Dear colleague,

When a silicon wafer in a plasma is pulsed to a large negative voltage, three quantities describe the implant: the sheath thickness at the end of the pulse, the dose per pulse, and the share of ions that land below a chosen energy. I derive all three here and then evaluate them for a nitrogen plasma.

\textbf{Premises and conventions.} The wafer surface is the plane $x=0$ and the plasma fills $x>0$. All quantities depend on $x$ and on the time $t$. The ions have mass $M$, charge $+e$ with $e>0$, and uniform density $n_0$, and they are at rest before the pulse. At $t=0$ the surface steps to the potential $-V$, with $V>0$, measured from the plasma, and it stays there until $t_p$. The electrons leave the sheath before the ions have moved. Inside the sheath there are no electrons and no collisions. Outside it the plasma is neutral and free of field. The ion plasma frequency and the full-energy speed are
\begin{equation}
\omega_{pi}=\sqrt{\frac{e^2n_0}{\varepsilon_0M}},\qquad u_0=\sqrt{\frac{2e}{M}\,V} .
\label{scales}
\end{equation}

\textbf{1. The matrix sheath.} Just after the step, the sheath holds ions at their original density $n_0$. Poisson's equation is therefore
\begin{equation}
\frac{d^2\phi}{dx^2}=-\frac{en_0}{\varepsilon_0},\qquad 0<x<s_0 .
\end{equation}
At the edge $x=s_0$ both $\phi$ and $d\phi/dx$ vanish, because the potential and the field must join those of the plasma. Integrating twice from the edge gives
\begin{equation}
\phi(x)=-\frac{en_0}{2\varepsilon_0}(s_0-x)^2 .
\label{matrix}
\end{equation}
The condition $\phi(0)=-V$ then fixes the thickness:
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0V}{en_0}} .
\label{s0}
\end{equation}
Multiplying \eqref{s0} by $\omega_{pi}$ cancels $n_0$ and $\varepsilon_0$ and leaves a relation that I use repeatedly:
\begin{equation}
s_0\,\omega_{pi}=u_0 .
\label{link}
\end{equation}

\textbf{2. The current through a sheath of thickness $s$.} The next premise is that the sheath is quasi-static: at each moment its current is that of a steady sheath with the present thickness. Let $\xi=s-x$ be the distance from the edge and $\psi=-\phi\ge0$. An ion enters at rest, so energy conservation gives it the speed $v=\sqrt{2e\psi/M}$. A steady current density $j$ towards the wafer requires the ion density $j/(ev)$, and Poisson's equation becomes
\begin{equation}
\frac{d^2\psi}{d\xi^2}=\kappa\psi^{-1/2},\qquad \kappa=\frac{j}{\varepsilon_0}\sqrt{\frac{M}{2e}} .
\end{equation}
Multiply by $d\psi/d\xi$ and integrate from the edge, where $\psi$ and $d\psi/d\xi$ are zero:
\begin{equation}
\frac12\left(\frac{d\psi}{d\xi}\right)^2=2\kappa\psi^{1/2}
\quad\Longrightarrow\quad
\psi^{-1/4}\frac{d\psi}{d\xi}=2\kappa^{1/2} .
\end{equation}
A second integration gives $\frac43\psi^{3/4}=2\kappa^{1/2}\xi$. Setting $\psi=V$ at $\xi=s$ yields $\kappa=\frac49V^{3/2}/s^2$, and hence the Child law with its potential profile:
\begin{equation}
j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2},\qquad
\psi=V\left(\frac{\xi}{s}\right)^{4/3} .
\label{child}
\end{equation}

\textbf{3. The expansion.} When the edge advances by $ds$, it uncovers $n_0\,ds$ ions per unit area. I neglect the drift of ions towards the edge (section 7 bounds its effect) and the change of the charge stored in the sheath. The current is then supplied by uncovering alone:
\begin{equation}
en_0\frac{ds}{dt}=j .
\label{balance}
\end{equation}
Insert \eqref{child} and use $\varepsilon_0V/(en_0)=s_0^2/2$ from \eqref{s0}. The factor $\sqrt{2e/M}\,V^{1/2}$ is $u_0$, so
\begin{equation}
\frac{ds}{dt}=\frac29\,\frac{s_0^2u_0}{s^2}=\frac29\,\frac{s_0^3\omega_{pi}}{s^2} .
\label{ode}
\end{equation}
I apply this law from $t=0$ with $s(0)=s_0$; joining the matrix sheath directly to the Child stage is a premise. Separating variables gives
\begin{equation}
s^3-s_0^3=\frac23\,s_0^3\,\omega_{pi}t ,
\end{equation}
and therefore
\begin{equation}
s(t)=s_0\left(1+\frac23\,\omega_{pi}t\right)^{1/3} .
\label{s}
\end{equation}
If the edge instead waited at $s_0$ for a time $t_1$ before following \eqref{ode}, $t$ in \eqref{s} would be replaced by $t-t_1$. This gives a way to test how much the joining matters.

\textbf{4. One parameter for the quasi-static premise.} By \eqref{child} the speed in the Child sheath is $v=u_0(\xi/s)^{2/3}$. The crossing time is
\begin{equation}
T=\int_0^s\frac{d\xi}{u_0(\xi/s)^{2/3}}=\frac{3s}{u_0} .
\end{equation}
During one crossing the sheath grows, at the rate \eqref{ode}, by the relative amount
\begin{equation}
q=\frac{T}{s}\frac{ds}{dt}=\frac23\left(\frac{s_0}{s}\right)^2 .
\label{q}
\end{equation}
The number of ions in flight per unit area is $jT/e$. By \eqref{balance} this equals $T n_0\,ds/dt=q\,n_0s$, so $q$ is also the share of all uncovered ions that are still in flight. The stored charge per unit area is thus $Q=q\,en_0s=\frac23en_0s_0^2/s$, and its rate of change is $-q\,en_0\,ds/dt$. Relative to the term kept in \eqref{balance}, the neglected storage term has magnitude $q$ as well. The quasi-static premise therefore requires $q\ll1$. By \eqref{q}, $q$ falls from $\frac23$ at $t=0$ as the sheath expands.

\textbf{5. Dose per pulse.} The matrix sheath contributes $n_0s_0$ ions per unit area, and the expansion uncovers $n_0[s(t_p)-s_0]$ more. If every uncovered ion reaches the wafer, including those in flight at $t_p$, the dose of ions is
\begin{equation}
N=n_0s(t_p)=n_0s_0\left(1+\frac23\,\omega_{pi}t_p\right)^{1/3} .
\label{dose}
\end{equation}

\textbf{6. Ions of low energy.} Let $W$ be the chosen energy, with $w=W/(eV)$ and $0<w<1$. Two groups can land below $W$.

\emph{Ions from the matrix sheath.} These start part-way down the potential. In the frozen-sheath approximation, the potential \eqref{matrix} stays as it was at $t=0$ while they cross. An ion that starts at rest at $x_0=us_0$ then lands with
\begin{equation}
e[\phi(x_0)-\phi(0)]=eV\left[1-(1-u)^2\right] .
\label{energy}
\end{equation}
This energy increases with $u$ and equals $W$ at $u_W=1-\sqrt{1-w}$. The ions below $W$ are those that start at $u<u_W$, and they number $n_0s_0u_W$ per unit area. An ion uncovered later starts at the edge; if the potential is likewise frozen during its crossing and the bias lasts until it lands, it gains the full $eV$. Dividing by \eqref{dose} gives the share due to the onset of the pulse:
\begin{equation}
F_{\rm on}=\frac{s_0}{s(t_p)}\left[1-\sqrt{1-\frac{W}{eV}}\,\right] .
\label{fon}
\end{equation}
For $W\ll eV$ the bracket tends to $w/2$.

The frozen potential can be compared with moving ions. As long as no ion overtakes another, the charge between an ion and the edge is that of the ions which started farther out. Gauss's law then gives
\begin{equation}
\frac{d^2x}{dt^2}=-\omega_{pi}^2\,[s(t)-x_0] .
\label{moving}
\end{equation}
For two matrix ions that start a distance $d$ apart, the difference of their equations is a constant, and their separation grows as $d(1+\omega_{pi}^2t^2/2)$. An ion uncovered later starts at rest behind ions that already move inwards and accelerate more strongly. The order is therefore preserved, as assumed.

Because $s(t)\ge s_0$, the acceleration is at least $\omega_{pi}^2s_0(1-u)$. Integrated over the path $us_0$, with $\frac12M\omega_{pi}^2s_0^2=eV$, it gives a landing energy of at least twice $u(1-u)\,eV$. Among ions from the inner half of the matrix sheath, those below $W$ with $w<1/2$ must therefore satisfy
\begin{equation}
u\le\frac12\left[1-\sqrt{1-2w}\,\right] .
\label{bound}
\end{equation}
The same minimum acceleration limits the landing time to
\begin{equation}
t_{\rm land}\le\frac{\sqrt2}{\omega_{pi}}\sqrt{\frac{u}{1-u}} .
\label{land}
\end{equation}
This limit holds in the frozen field too, where the force grows on the way in. As $u\to0$ the landing time vanishes, $s(t)$ has no time to leave $s_0$, and the landing energy from \eqref{moving} tends to twice $u\,eV$. The frozen result \eqref{energy} has the same leading term.

\emph{Ions in flight at the end.} Suppose that at $t_p$ the field vanishes at once and the ions coast to the wafer. An ion at distance $\xi$ from the edge keeps the energy $eV(\xi/s)^{4/3}$, which is below $W$ when $\xi<s\,w^{3/4}$. The ion density is proportional to $1/v$, hence to $\xi^{-2/3}$, so the share of in-flight ions that satisfy this condition is
\begin{equation}
\frac{\int_0^{s w^{3/4}}\xi^{-2/3}\,d\xi}{\int_0^{s}\xi^{-2/3}\,d\xi}=w^{1/4} .
\end{equation}
Since the in-flight ions make up the share $q$ of the dose, the end of the pulse contributes
\begin{equation}
F_{\rm off}=\frac23\left(\frac{s_0}{s(t_p)}\right)^2\left(\frac{W}{eV}\right)^{1/4} .
\label{foff}
\end{equation}
If the matrix ions counted in \eqref{fon} have landed before $t_p$, the two groups are disjoint, and the total share below $W$ is $F_{\rm on}+F_{\rm off}$. If the bias is instead held until the ions uncovered by $t_p$ have landed, their low-energy share is $F_{\rm on}$ alone.

\textbf{7. A bound on the neglected drift.} Let the ions drift towards the edge at the Bohm speed $u_B=\sqrt{k_BT_e/M}$, where $T_e$ is the electron temperature, and keep the Child law for the current. Write the right side of \eqref{ode} as $f(s)$. The edge $s_B$ with drift obeys
\begin{equation}
\frac{ds_B}{dt}=f(s_B)-u_B,\qquad s_B(0)=s_0 .
\end{equation}
The difference $D=s-s_B$ starts at zero and obeys $dD/dt=f(s)-f(s_B)+u_B$. Whenever $D=0$, its slope is $u_B>0$, so $D$ cannot become negative. While $D\ge0$, the decrease of $f$ with $s$ makes $f(s)\le f(s_B)$, so the slope does not exceed $u_B$. Hence $0\le D\le u_Bt$.

With drift the number of ions supplied per unit area is $N_B=n_0(s_B+u_Bt_p)$, which gives
\begin{equation}
n_0s(t_p)\le N_B\le n_0\left[s(t_p)+u_Bt_p\right] .
\label{drift}
\end{equation}

\textbf{8. Numerical illustration.} Take a planar silicon wafer in a plasma of N$_2^+$ ions with mass 28~amu, at a density of 10¹⁰~cm$^{-3}$ and a bias of 30~kV. The pulse length is assumed to be 1~$\mu$s and the electron temperature, as $k_BT_e$, is assumed to be 2~eV. The wafer enters as the plane that fixes the potential, so no property of silicon is needed.

Equation \eqref{s0} gives a matrix sheath of 18.2~mm, and \eqref{scales} gives $u_0=$~455~km/s and $\omega_{pi}t_p=$~25.0. By \eqref{s} the sheath expands by the factor 2.60, to 47.4~mm. The ion dose \eqref{dose} is 474 ions per square micrometre per pulse. Each ion carries two nitrogen atoms, so the atomic dose is 948 per square micrometre. The two atoms arrive at the same speed and with equal mass, and each has half of the ion's kinetic energy of translation.

At the end of the pulse the parameter \eqref{q} is $q=$~0.0984. This is the share of the dose still in flight. Delaying the Child stage by $t_1=1/\omega_{pi}$ would lower the dose by 1.28\%. The drift bound \eqref{drift} allows an increase of at most 5.54\%.

Now choose $W=$~3~keV, so that $w=$~0.100. The frozen potential places the limiting start at $u_W=$~0.0513, while the bound \eqref{bound} for moving ions is 0.0528. By \eqref{land}, ions that start inside either limit land within 13.4~ns, before the pulse ends. The onset share \eqref{fon} is
\begin{equation}
F_{\rm on}=\frac{u_W}{s(t_p)/s_0},
\end{equation}
which equals 1.97\%. If the field vanishes abruptly at $t_p$, the ions in flight add $F_{\rm off}=$~5.53\%, and the total below $W$ is 7.50\%. For this model pulse, the end of the bias thus produces more ions below $W$ than its onset.

The end share $F_{\rm off}$ exceeds the onset share $F_{\rm on}$ only up to $W=$~10.7~keV, where the two curves cross; at higher $W$ the onset contributes more. Both shares are plotted against $W$ for the same N$_2^+$ plasma, with the density held at 10¹⁰~cm$^{-3}$, the bias at 30~kV and the pulse length at 1~$\mu$s, and with the field vanishing abruptly at $t_p$. At small $W$ the end share rises steeply, while the onset share grows almost in proportion to $W$.

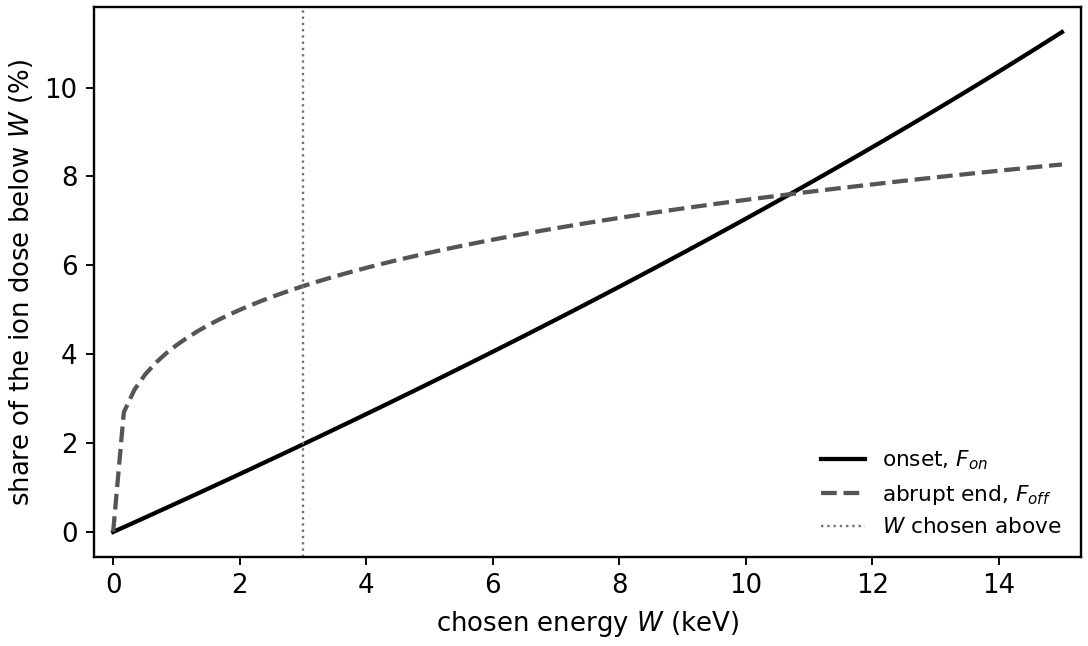

With best regards